# Capture fraction for a bias pulse synchronised with a metal burst

**The claim and its symbols.** Tungsten ions released at a target at time zero fly a distance $L$ to the edge of the sheath in front of a growing nitride film. A negative bias pulse on the substrate gives extra energy to the ions that arrive while it is on. Let $m$ be the mass of a tungsten ion, $E$ its kinetic energy after release and $U$ the surface binding energy of the target. The fraction that has arrived by time $t$ is

$$A(t)=1-\left(\frac{E_t}{E_t+U}\right)^2,\qquad E_t=\frac{mL^2}{2t^2}.$$

The premises are a burst of zero duration, flight along the target normal without collisions or fields, and the Thompson flux law with no upper energy limit. Ionisation is taken to leave the velocity unchanged and to have a probability independent of $E$, so ions and released atoms share one energy law. The sheath is taken to be crossed in zero time.

**"Has arrived by time $t$" is a condition on energy.** An ion of speed $v$ arrives at $L/v$. It has arrived by $t$ if $v\ge L/t$, which is the same as $E\ge E_t$. The threshold $E_t$ falls as $t$ grows: fast ions come first, and waiting longer admits slower ones. The late fraction $S(t)=1-A(t)$ is therefore the share of ions with $E<E_t$.

## First route: integrate the flux law

**Normalise before integrating.** The Thompson flux law states that the number of particles released per unit energy is proportional to $E/(E+U)^3$. To find the constant, put $y=E+U$:

$$\int_0^\infty\frac{E\,dE}{(E+U)^3}=\int_U^\infty\left(\frac1{y^2}-\frac{U}{y^3}\right)dy=\frac1U-\frac1{2U}=\frac1{2U}.$$

The normalised law is

$$f(E)=\frac{2UE}{(E+U)^3}.$$

**The late fraction.** The same substitution with a finite upper limit gives

$$S(t)=2U\left[-\frac1y+\frac{U}{2y^2}\right]_U^{E_t+U}
=1-\frac{2U}{E_t+U}+\frac{U^2}{(E_t+U)^2}.$$

The right side is a perfect square:

$$S(t)=\left(1-\frac{U}{E_t+U}\right)^2=\left(\frac{E_t}{E_t+U}\right)^2.$$

Subtracting from 1 gives $A(t)$.

**Why the flux law and not the density law.** A burst is counted by how many particles cross the target surface, and that count is a flux. The number density in a steady normal beam is the flux divided by the speed, so its energy law is proportional to $\sqrt E/(E+U)^3$. The two laws give different answers. At the time for which $E_t=U$, the flux law leaves $1/4$ of the ions late. The density law would give $1/2$, because the substitution $E\to U^2/E$ maps its integral below $U$ onto its integral above $U$.

## Second route: areas in a triangle

This route does not use the formula for $f(E)$. It starts inside the target and follows the particles through the surface.

**Premises inside the target.** Let a collision cascade send particles towards a flat surface with internal energy $E_i$ and angle $\theta_i$ from the normal. Their flux through a plane parallel to the surface is taken as

$$dN\propto\frac{dE_i}{E_i^2}\,\cos\theta_i\,d\Omega_i .$$

The surface is a planar barrier. It removes the energy $U$ from the motion along the normal and leaves the parallel momentum unchanged.

**Variables that make the flux uniform.** Put

$$s=\frac{U}{E_i},\qquad w=\cos^2\theta_i .$$

Then $|ds|=U\,dE_i/E_i^2$. After integration over azimuth, $\cos\theta_i\,d\Omega_i$ becomes $2\pi\cos\theta_i\,|d(\cos\theta_i)|=\pi\,|dw|$. Hence $dN\propto ds\,dw$, and numbers of particles are proportional to areas in the $(s,w)$ plane.

**Escape.** A particle escapes if its normal energy exceeds the barrier, $E_iw>U$, which means $w>s$. The escaping particles fill the triangle with corners $(0,0)$, $(0,1)$ and $(1,1)$.

**Select the particles that leave near the normal.** Let $\theta$ be the angle outside and $q=\cos^2\theta$. The energy outside is $E=E_i-U$, and its normal part is $E_iw-U$. Therefore

$$q=\frac{E_iw-U}{E_i-U}=\frac{w-s}{1-s}.$$

A narrow cone about the normal is $q>1-\varepsilon$ with $0<\varepsilon<1$, or

$$1-w<\varepsilon(1-s).$$

This is a thin triangle with corners $(0,1)$, $(0,1-\varepsilon)$ and $(1,1)$.

**Cut the thin triangle at the energy threshold.** The condition $E<E_t$ means $E_i<E_t+U$, or

$$s>s_t,\qquad s_t=\frac{U}{E_t+U}.$$

The part of the thin triangle with $s>s_t$ keeps the corner $(1,1)$ and is similar to the whole, with all lengths scaled by $1-s_t$. Its share of the area is

$$(1-s_t)^2=\left(\frac{E_t}{E_t+U}\right)^2 .$$

The exponent 2 is the exponent by which an area scales with length. The width $\varepsilon$ has cancelled, so every such cone has the same energy law.

**Let the cone close.** A particle at angle $\theta$ reaches the plane at distance $L$ late if $E<E_t/q$. In the cone, $q$ lies between $1-\varepsilon$ and 1, so the late fraction lies between the square above and the same square with $E_t$ replaced by $E_t/(1-\varepsilon)$. As $\varepsilon\to0$ the two bounds meet. This gives $S(t)$ for normal flight, and again $A(t)=1-S(t)$.

**What normal flight contributes.** The full triangle also answers a different question: what fraction arrives if a wide plane parallel to the target collects all angles? Arrival by $t$ now requires the normal energy to satisfy $E_iw-U\ge E_t$, or $w\ge s/s_t$. This region is a triangle with corners $(0,0)$, $(0,1)$ and $(s_t,1)$, and its share of the area is $s_t$. The wide plane has thus received

$$A_{\text{plane}}(t)=\frac{U}{E_t+U},$$

whereas the normal beam has delivered $2s_t-s_t^2$. The difference, $s_t(1-s_t)$, is positive at every finite $t>0$: oblique particles delay the collection.

## From the fraction to the pulse

**One time scale.** Define $t_0=L\sqrt{m/(2U)}$, the flight time of an ion with $E=U$. Then $E_t/U=(t_0/t)^2$, and

$$A(t)=1-\frac1{\left[1+(t/t_0)^2\right]^2}.$$

For $t\ll t_0$ this tends to $2(t/t_0)^2$. For $t\gg t_0$ the late fraction tends to $(t_0/t)^4$, so in that limit doubling the closing time divides the late fraction by 16.

**Invert it.** The time by which a fraction $p$ has arrived is

$$t_p=t_0\sqrt{\frac1{\sqrt{1-p}}-1}.$$

**The captured fraction needs two times.** A pulse that is on from $t_a$ to $t_b$ captures $A(t_b)-A(t_a)$:

$$C=\left(\frac{E_a}{E_a+U}\right)^2-\left(\frac{E_b}{E_b+U}\right)^2,$$

where $E_a$ and $E_b$ are the thresholds $E_t$ at $t_a$ and $t_b$. The delay is $t_a$ and the width is $t_b-t_a$.

**A model case.** Take $m=$ 183.84 amu, $L=$ 10 cm and an assumed binding energy $U=$ 8 eV. The time scale is $t_0=$ 34.5 μs. The numbers below belong to this model.

| Fraction arrived $p$ | $t_p$ (μs) | Threshold $E_t$ (eV) |
|---|---|---|
| 0.1 | 8.03 | 148 |
| 0.5 | 22.2 | 19.3 |
| 0.9 | 50.7 | 3.70 |

A pulse opened at the first time and closed at the last has a delay of 8.03 μs and a width of 42.7 μs. It captures a fraction 0.800 of the ions.

**What the film receives.** Let the ions be singly charged and the pulse add a sheath voltage of 60 V. Each captured ion gains 60 eV. Averaged over all ions of the burst, the gain is $C$ times this, or 48 eV.

**Equal tails do not give the best delay.** The pulse above leaves out equal fractions before and after. To find the delay that captures most at fixed width, use the arrival rate in the scaled time $\tau=t/t_0$:

$$a(\tau)=\frac{dA}{d\tau}=\frac{4\tau}{(1+\tau^2)^3}.$$

It rises from zero to a maximum at $\tau=1/\sqrt5$ and then falls. For scaled delay $\delta$ and width $\omega$, the derivative of $C$ with respect to $\delta$ is $a(\delta+\omega)-a(\delta)$. It is positive while the whole window lies before the maximum and negative once the window opens after it. While the window contains the maximum, this difference decreases with $\delta$, so it has one zero. The best window therefore has equal arrival rates at its two ends:

$$a(\delta)=a(\delta+\omega).$$

For the same width as before, the model gives a delay of 2.31 μs and a captured fraction of 0.854, which is larger than 0.800.

The best delay captures more than the delay with equal tails, as the plot of $C$ against $t_a$ shows for a fixed width of 42.7 μs, with $L=$ 10 cm and $U=$ 8 eV. The curve is shallow on the early side of its maximum: even a pulse opened at time zero captures 0.844, more than the pulse with equal tails.

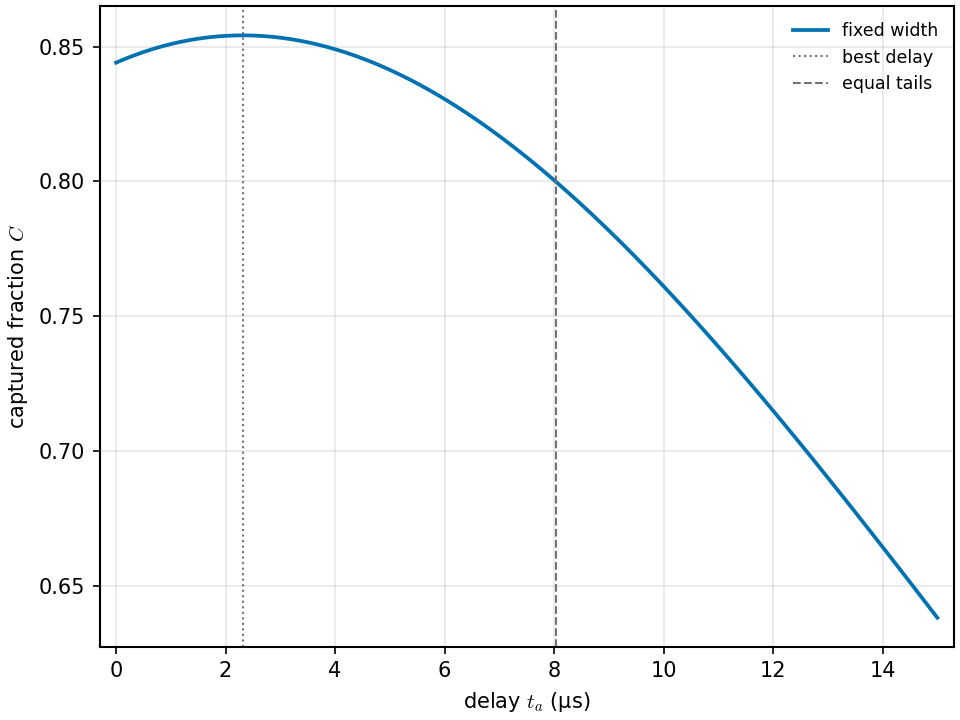

**A burst of finite length.** Let release be uniform from time 0 to $T$, and count $t\ge T$ from the start of the burst. An ion released at $t'$ has had the time $t-t'$ to fly, so the late fraction is an average:

$$S_T(t)=\frac1T\int_0^T S(t-t')\,dt'
=\frac{t_0}{T}\left[H\!\left(\frac t{t_0}\right)-H\!\left(\frac{t-T}{t_0}\right)\right],$$

$$H(\tau)=\frac12\left(\frac{\tau}{1+\tau^2}+\arctan\tau\right).$$

The second line follows because $H'(\tau)=1/(1+\tau^2)^2$. Since $S$ decreases with time, $S_T(t)$ lies between $S(t)$ and $S(t-T)$. For $T=$ 5.0 μs and the pulse with equal tails, the captured fraction changes from 0.800 to 0.833.

## What each route assumes

**Shared premises.** Both routes use a burst of zero duration, free flight at constant velocity, and an energy-independent probability of ionisation. In both, the bias acts on an ion at the end of its flight and does not alter its arrival time at the sheath edge.

**The first route** assumes the flux law $E/(E+U)^3$ for the particles that fly along the normal. It needs no statement about the cascade or the surface barrier. Its integral can be repeated for any other normalisable flux law.

**The second route** assumes an isotropic cascade with the internal law $E_i^{-2}$ and a planar barrier of height $U$. It does not assume the flux law outside. It also proves that selecting the normal direction leaves the energy law unchanged, which the first route takes as given.

**The upper energy limit.** Both routes let the energy extend to infinity. If the flux law is instead cut off sharply at $E_m$, the integral of the first route must be divided by its value at $E_m$. For $E_t<E_m$ this gives

$$A_m(t)=1-\left(\frac{E_t}{E_t+U}\right)^2\left(\frac{E_m+U}{E_m}\right)^2 .$$

No ion then arrives before $L\sqrt{m/(2E_m)}$. Letting $E_m\to\infty$ restores $A(t)$.